Symmetry dilemma and Coulson–Fischer point in the two-site model

Premises and conventions

Two electrons occupy two sites, i = 1, 2. Each site carries one real orbital, and the two orbitals are orthonormal. The Hamiltonian is that of the half-filled Hubbard dimer,

Ĥ = −t Σσ (c†₁σ c₂σ + c†₂σ c₁σ) + U Σᵢ n̂ᵢ↑ n̂ᵢ↓,  (1)

with hopping t > 0 and on-site repulsion U > 0. The operator c†ᵢσ creates an electron of spin σ on site i, and n̂ᵢσ = c†ᵢσ cᵢσ has the expectation value nᵢσ. Spin is measured in units of ħ. We work in the sector S_z = 0, with one electron of each spin. Every two-electron spin multiplet has a member there, so the sector contains every energy level.

The site occupations are nᵢ = nᵢ↑ + nᵢ↓. The site moment m is the expectation value of m̂ = n̂₁↑ − n̂₁↓. Since S_z = 0, site 2 carries the moment −m.

A determinant here consists of one ↑ orbital and one ↓ orbital with a common spin axis. It is restricted if the two spatial orbitals are equal and unrestricted otherwise.

The spin density functional F is the minimum of ⟨Ĥ⟩ over all normalised states with given occupations nᵢσ. The ground-state energy is the minimum of F over these occupations. The Kohn–Sham decomposition is

F = T_s + E_H + E_x + E_c,

E_H = (U/2) Σᵢ nᵢ²,  E_x = −(U/2) Σᵢ (nᵢ↑² + nᵢ↓²).  (2)

T_s is the lowest hopping energy of a determinant with the given occupations, E_H is the Hartree energy and E_x the exchange energy. The remainder E_c is the correlation energy. The exchange approximation sets E_c = 0.

Statement

(a) The ground state is a nondegenerate singlet for all t > 0 and U > 0, with

E₀ = U/2 − √(U²/4 + 4t²),  m = 0,  ⟨Ŝ²⟩ = 0.  (3)

(b) The lowest restricted determinant has

E_res = −2t + U/2,  m = 0,  ⟨Ŝ²⟩ = 0.  (4)

For U ≤ 2t it is the minimum of the exchange approximation.

(c) For U > 2t the minimum is attained by two unrestricted determinants, mirror images of each other, with n₁ = n₂ = 1 and

E_unr = −2t²/U,  m = ±√(1 − (2t/U)²),  ⟨Ŝ²⟩ = 1 − (2t/U)².  (5)

The branching point U = 2t is the Coulson–Fischer point.

(d) For U > 2t the energies are ordered as E₀ < E_unr < E_res. A determinant with the moment or the total spin of the ground state has an energy error of at least E_res − E₀, which grows without bound as U → ∞ at fixed t. The error of E_unr tends to zero in that limit, while |m| and ⟨Ŝ²⟩ tend to 1. This conflict between the energy and the spin symmetry is the symmetry dilemma.

(e) The functional F, with correlation included, has its minimum at m = 0 and a positive curvature there for every U. It has no Coulson–Fischer point.

Proof

Step 1. Basis and operators

Let |ij⟩ = c†ᵢ↑ c†ⱼ↓|vac⟩, so that the first label gives the site of the ↑ electron and the second that of the ↓ electron. The hopping term changes either label with amplitude −t. The interaction gives the energy U to |11⟩ and |22⟩.

For S_z = 0 the total spin is Ŝ² = Ŝ₋Ŝ₊. The raising operator turns |ij⟩ into c†ᵢ↑ c†ⱼ↑|vac⟩. The lowering operator then flips either spin, and anticommuting the creation operators gives |ij⟩ − |ji⟩. Hence

Ŝ² = 1 − P̂,  where P̂|ij⟩ = |ji⟩.  (6)

Introduce the orthonormal combinations

|C⟩ = (|12⟩ + |21⟩)/√2,  |I⟩ = (|11⟩ + |22⟩)/√2,

|T⟩ = (|12⟩ − |21⟩)/√2,  |A⟩ = (|11⟩ − |22⟩)/√2.

By (6), the covalent state C, the even ionic state I and the odd ionic state A are singlets, and T is a triplet with Ŝ² = 2. The hopping amplitudes add in C and I and cancel in T and A:

Ĥ|C⟩ = −2t|I⟩,  Ĥ|I⟩ = −2t|C⟩ + U|I⟩,

Ĥ|T⟩ = 0,  Ĥ|A⟩ = U|A⟩.  (7)

The moment operator has the value +1 on |12⟩, −1 on |21⟩ and 0 on the doubly occupied states. It therefore interchanges C and T and annihilates I and A. Likewise n̂₁ − n̂₂ connects I with A and annihilates C and T. Any state without an A component thus has n₁ = n₂ = 1.

Step 2. The ground state

The block of (7) spanned by C and I has the characteristic equation

E² − UE − 4t² = 0.

The product of its roots is −4t², so one root is negative and the other positive. The negative root is E₀ of (3). The remaining levels, 0 and U, lie above it, so the ground state is nondegenerate. Its eigenvector and its covalent weight w are

|Ψ₀⟩ = (2t|C⟩ + |E₀| |I⟩)/√(4t² + E₀²),  w = 4t²/(4t² + E₀²).  (8)

Both components are singlets. The vector m̂|Ψ₀⟩ is proportional to |T⟩ and hence orthogonal to |Ψ₀⟩, which gives m = 0. This proves (a).

Step 3. The energy of a determinant

Up to an overall phase, any normalised orbital of spin σ has the site amplitudes

√((1 + xσ)/2) and exp(iχσ) √((1 − xσ)/2),

where xσ = n₁σ − n₂σ lies between −1 and 1. Its hopping energy is −t √(1 − xσ²) cos χσ. The phase does not affect the occupations, so the minimum that defines T_s has χσ = 0:

T_s = −t [√(1 − x↑²) + √(1 − x↓²)].

In a determinant the two spins are uncorrelated, ⟨n̂ᵢ↑ n̂ᵢ↓⟩ = nᵢ↑ nᵢ↓. The interaction energy is then

U Σᵢ nᵢ↑ nᵢ↓ = (U/2)(1 + x↑x↓).

Expanding nᵢ² in (2) shows that this equals E_H + E_x. Minimising the exchange approximation is therefore the same as minimising ⟨Ĥ⟩ over determinants, which is the Hartree–Fock problem.

Write x↑ = sin(θ + δ) and x↓ = −sin(θ − δ), with both θ + δ and θ − δ between −π/2 and π/2. The angles θ and δ then lie in the same interval. The identities

cos(θ + δ) + cos(θ − δ) = 2 cos θ cos δ,

sin(θ + δ) sin(θ − δ) = sin²θ − sin²δ

bring the energy to the form

E_det = −2t cos θ cos δ + (U/2)(cos²θ + sin²δ).  (9)

Step 4. The minimum

Because cos θ ≥ 0, the first term of (9) is lowest at δ = 0, and so is the second. At fixed θ the minimum thus has x↑ = −x↓ = sin θ, which means n₁ = n₂ = 1 and m = (x↑ − x↓)/2 = sin θ. Completing the square gives

E_det = −2t cos θ + (U/2) cos²θ = (U/2)(cos θ − 2t/U)² − 2t²/U.  (10)

A restricted determinant has x↑ = x↓, that is θ = 0. The lowest one has δ = 0 as well, with both electrons in the bonding orbital, and its energy is E_res of (4).

Expression (10) is a parabola in cos θ on the interval from 0 to 1. For U ≤ 2t the vertex lies at or beyond the upper end, so the minimum is at cos θ = 1 and is the restricted solution. For U > 2t the vertex lies inside the interval, and the minimum is at

cos θ = 2t/U.  (11)

This gives the energy and the two moments in (5).

The nature of the branching follows from writing (10) in terms of m:

E_det(m) = −2t √(1 − m²) + (U/2)(1 − m²)
= E_res + (t − U/2) m² + (t/4) m⁴ + O(m⁶).  (12)

To second order, polarisation costs the hopping energy t m² and saves the interaction energy U m²/2. The restricted solution is stationary for every U, but beyond U = 2t it is a maximum along m.

At U = 2t both branches have the energy −t and the slope dE/dU = 1/2. The second derivative of the lowest energy jumps there from 0 to −1/(2t). Just above the point, (5) gives m² = (U − 2t)/t to first order in U − 2t, so the moment sets in continuously with a square-root law.

Step 5. The Kohn–Sham equations

The same branching follows from self-consistency. The potential for one spin is the derivative of E_H + E_x with respect to its occupation, which is U times the occupation of the opposite spin. For n₁ = n₂ = 1 the Kohn–Sham matrix of the ↑ electron has the diagonal elements U(1 − m)/2 and U(1 + m)/2 and the off-diagonal element −t. For the ↓ electron the sites are interchanged. The eigenvalues are U/2 ± Δ, with

Δ = √(t² + U²m²/4).

The lower eigenvector has x↑ = Um/(2Δ), so self-consistency requires m = Um/(2Δ). Either m = 0 or Δ = U/2. The second case gives m² = 1 − (2t/U)², which has a nonzero real solution for U > 2t, in agreement with (5).

Step 6. The spin of the determinant

For δ = 0 the products of the orbital amplitudes are (1 + m)/2 on |12⟩, (1 − m)/2 on |21⟩, and √(1 − m²)/2 on each of |11⟩ and |22⟩. In the basis of Step 1 the determinant is

|Φ(m)⟩ = (|C⟩ + √(1 − m²) |I⟩ + m|T⟩)/√2.  (13)

Its triplet weight is m²/2. The triplet has Ŝ² = 2 and the other components are singlets, so

⟨Ŝ²⟩ = m².  (14)

This completes (b) and (c). As |m| → 1 the determinant becomes |12⟩ or |21⟩, an equal mixture of singlet and triplet.

Step 7. The dilemma

For a general determinant, ⟨P̂⟩ is the squared modulus of the overlap of its two spatial orbitals. By (6), a singlet determinant is therefore restricted. A determinant with m = 0 has x↑ = x↓ and hence θ = 0. In either case (9) bounds the energy from below by E_res, and the error is at least

E_res − E₀ = √(U²/4 + 4t²) − 2t.  (15)

This grows as U/2 for large U/t. Giving up the symmetry lowers the energy by

E_res − E_unr = (U − 2t)²/(2U).

To bound the remaining error, write |E₀| = 4t²/[U/2 + √(U²/4 + 4t²)]. The denominator exceeds U, and it is smaller than 2U when U² > 2t², which holds beyond the Coulson–Fischer point. Thus 2t²/U < |E₀| < 4t²/U, and

0 < E_unr − E₀ < 2t²/U.  (16)

The error vanishes as U → ∞ at fixed t, while m² and ⟨Ŝ²⟩ tend to 1 by (5). This proves (d). The ratio E_unr/E₀ tends to 1/2, because the denominator above approaches U.

The origin of the dilemma is seen in the double occupancy D = Σᵢ ⟨n̂ᵢ↑ n̂ᵢ↓⟩, whose product with U is the interaction energy. By (13), the determinant has D = (1 − m²)/2, so it must acquire a moment to lower D. By (8), the ground state has D = 1 − w, which falls from 1/2 to 0 as U/t increases while m stays zero.

Step 8. The functional with correlation

Consider F along the line n₁ = n₂ = 1 as a function F(m). The ground state is nondegenerate and has m = 0, so the variational principle gives F(m) > E₀ for m ≠ 0.

To find the curvature, add a term −λm̂ to Ĥ. It couples Ψ₀ to T, with the squared matrix element λ²w and the excitation energy |E₀|. The operator P̂ commutes with Ĥ and reverses m̂, so the perturbed energy is even in λ. Second-order perturbation theory and the Hellmann–Feynman theorem give

E(λ) = E₀ − wλ²/|E₀| + O(λ⁴),

m = −dE/dλ = 2wλ/|E₀| + O(λ³).

For small λ the perturbed ground state has no A component, so n₁ = n₂ = 1. It minimises ⟨Ĥ⟩ − λm over all states, and hence minimises ⟨Ĥ⟩ among the states with its own occupations. Therefore F(m) = E(λ) + λm. Eliminating λ and using (8),

F(m) = E₀ + κm² + O(m⁴),  κ = |E₀|(4t² + E₀²)/(16t²) > 0.  (17)

This proves (e). Subtracting (12) gives the correlation energy,

E_c(m) = (E₀ − E_res) + (κ − t + U/2) m² + O(m⁴).

For U > 2t its m² term outweighs the negative m² term of (12). The Kohn–Sham determinant that reproduces the ground-state occupations is thus the restricted one for every U, and the whole difference (15) is correlation energy. The broken symmetry in (5) results from setting E_c = 0.

Illustration: minimal-basis H₂

Take two protons fixed at a distance R and the nonrelativistic Coulomb Hamiltonian, in atomic units (lengths in bohr, energies in hartree). The assumed basis consists of one 1s function exp(−r)/√π on each nucleus, called a and b, with the exponent held at 1 for all R. All numbers below belong to this model.

Let s be the overlap of a and b, and h the one-electron Hamiltonian with both nuclear attractions. Let (pq|p′q′) be the Coulomb energy between the distributions pq and p′q′. The standard two-centre integrals, the last of which is Sugiura's, are

s = exp(−R)(1 + R + R²/3),

h_aa = −1/2 − 1/R + exp(−2R)(1 + 1/R),

h_ab = −s/2 − exp(−R)(1 + R),

(aa|aa) = 5/8,

(aa|bb) = 1/R − exp(−2R)(1/R + 11/8 + 3R/4 + R²/6),

(aa|ab) = exp(−R)[R + 1/8 + 5/(16R)] − exp(−3R)[1/8 + 5/(16R)],

(ab|ab) = (1/5) exp(−2R)(25/8 − 23R/4 − 3R² − R³/3) + (6/(5R))[s²(γ + ln R) + s′² Ei(−4R) − 2ss′ Ei(−2R)].

Here s′ = exp(R)(1 − R + R²/3), γ is Euler's constant and Ei is the exponential integral.

The molecular orbitals are g = (a + b)/√(2(1 + s)) and u = (a − b)/√(2(1 − s)). Substitution gives their one-electron energies and their Coulomb and exchange integrals:

h_g = (h_aa + h_ab)/(1 + s),  h_u = (h_aa − h_ab)/(1 − s),

J_gg = [(aa|aa) + (aa|bb) + 2(ab|ab) + 4(aa|ab)]/[2(1 + s)²],

J_uu = [(aa|aa) + (aa|bb) + 2(ab|ab) − 4(aa|ab)]/[2(1 − s)²],

J_gu = [(aa|aa) + (aa|bb) − 2(ab|ab)]/[2(1 − s²)],

K_gu = [(aa|aa) − (aa|bb)]/[2(1 − s²)].

Choose (g + u)/√2 and (g − u)/√2 as the orthonormal site orbitals. Then C = (|gg⟩ − |uu⟩)/√2 and I = (|gg⟩ + |uu⟩)/√2. The configurations |gg⟩ and |uu⟩ have the electronic energies E_gg = 2h_g + J_gg and E_uu = 2h_u + J_uu, and they are coupled by K_gu. The block spanned by C and I therefore has the form (7), shifted by a constant E_ref, with

t = (E_uu − E_gg)/4,  U/2 = K_gu,  E_ref = (E_gg + E_uu)/2 − K_gu + 1/R.  (18)

The term 1/R is the nuclear repulsion.

The states T and A are the triplet and the singlet of the configuration gu, with the electronic energies h_g + h_u + J_gu − K_gu and h_g + h_u + J_gu + K_gu. Spin and inversion symmetry decouple them from each other and from C and I. Measured from E_ref, their total energies are −2η and U − 2η, where

η = (J_gg + J_uu)/4 − J_gu/2.

The molecule thus differs from the dimer by the constant E_ref and by a shift −2η of T and A. Since the determinant (13) has the triplet weight m²/2 and no A component, its energy gains the term −ηm². Equation (10) becomes

E_det = E_ref − η − 2t cos θ + (W/2) cos²θ,  W = U + 2η.  (19)

Within the family (13), Step 4 applies with W in place of U. The Coulson–Fischer point is at W = 2t, and for W > 2t

E_unr = E_ref − η − 2t²/W,  m² = ⟨Ŝ²⟩ = 1 − (2t/W)².  (20)

The energies E₀ and E_res are those of (3) and (4) plus E_ref. Equations (18) and (19) give these parameters:

R (bohr) | t (eV) | U (eV) | η (eV) | W/(2t)
1.4 | 8.46 | 7.63 | 0.269 | 0.483
2.0 | 5.48 | 8.25 | 0.227 | 0.794
3.0 | 2.77 | 9.45 | 0.136 | 1.75
4.0 | 1.42 | 10.7 | 0.0619 | 3.79
6.0 | 0.350 | 12.5 | 0.00682 | 17.9

At each of these distances t is positive and the singlet E₀ lies below the triplet, so it is the ground state. The ratio W/(2t) passes through 1 between the second and third rows, at the Coulson–Fischer distance

R_CF = 2.29 bohr = 1.21 Å.

The dimer condition U = 2t, which omits η, gives 2.34 bohr.

In the next table the energies are measured from that of two separate atoms, −27.2 eV. E_min is the minimum of (19), equal to E_res for W ≤ 2t and to E_unr otherwise. The last two columns refer to the minimising determinant.

R (bohr) | E_res (eV) | E_min (eV) | E₀ (eV) | moment m ≥ 0 | ⟨Ŝ²⟩
1.4 | -2.475 | -2.475 | -2.900 | 0 | 0
2.0 | -2.199 | -2.199 | -2.950 | 0 | 0
3.0 | 0.469 | -0.428 | -1.271 | 0.821 | 0.675
4.0 | 2.847 | -0.074 | -0.348 | 0.965 | 0.930
6.0 | 5.575 | -0.002 | -0.015 | 0.998 | 0.997

At R = 6.0 bohr the restricted determinant has the spin of the ground state and lies 5.59 eV above it. The unrestricted determinant lies 0.013 eV above it, but has ⟨Ŝ²⟩ = 0.997 in place of 0.

Minimising (19) at every distance gives the potential curve E_min, plotted against R together with E_res and E₀, with the orbital exponent held at 1 and the energies measured from that of two separate atoms. The two determinant curves coincide up to R_CF = 2.29 bohr, where they separate with a common slope. Beyond this point E_min gives up the spin symmetry and approaches the energy of the separate atoms together with E₀, while E_res keeps the symmetry and rises far above that limit.

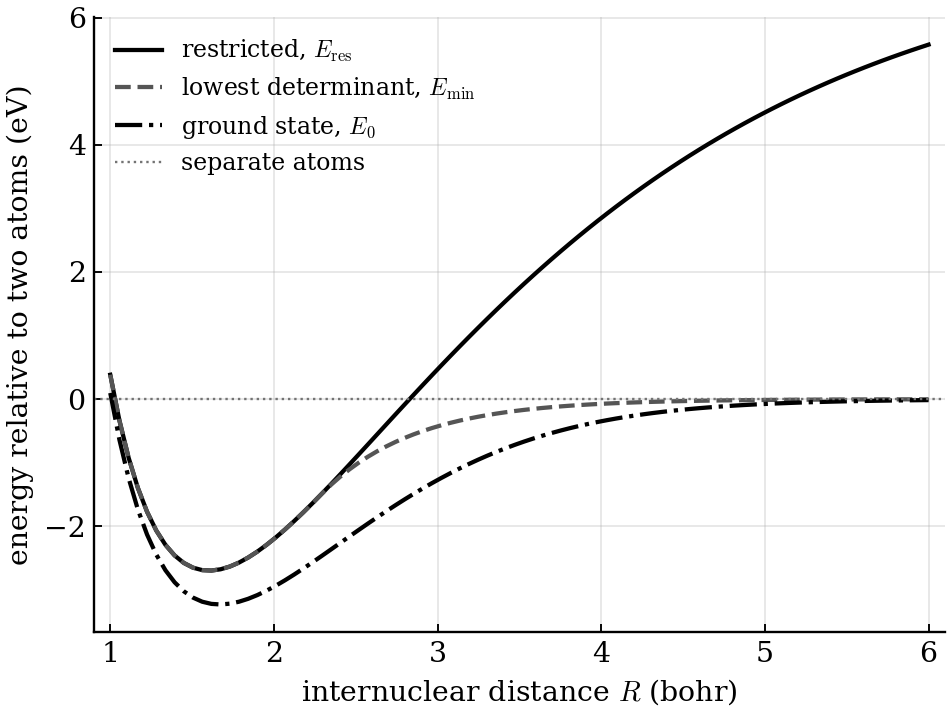

As R → ∞ the integrals give t → 0, η → 0, U → 5/8 and E_ref → −1. Both E₀ and E_unr then tend to the energy of two separate atoms, the first with m = 0 and the second with |m| → 1. The restricted energy stays above that limit by U/2 = 8.50 eV.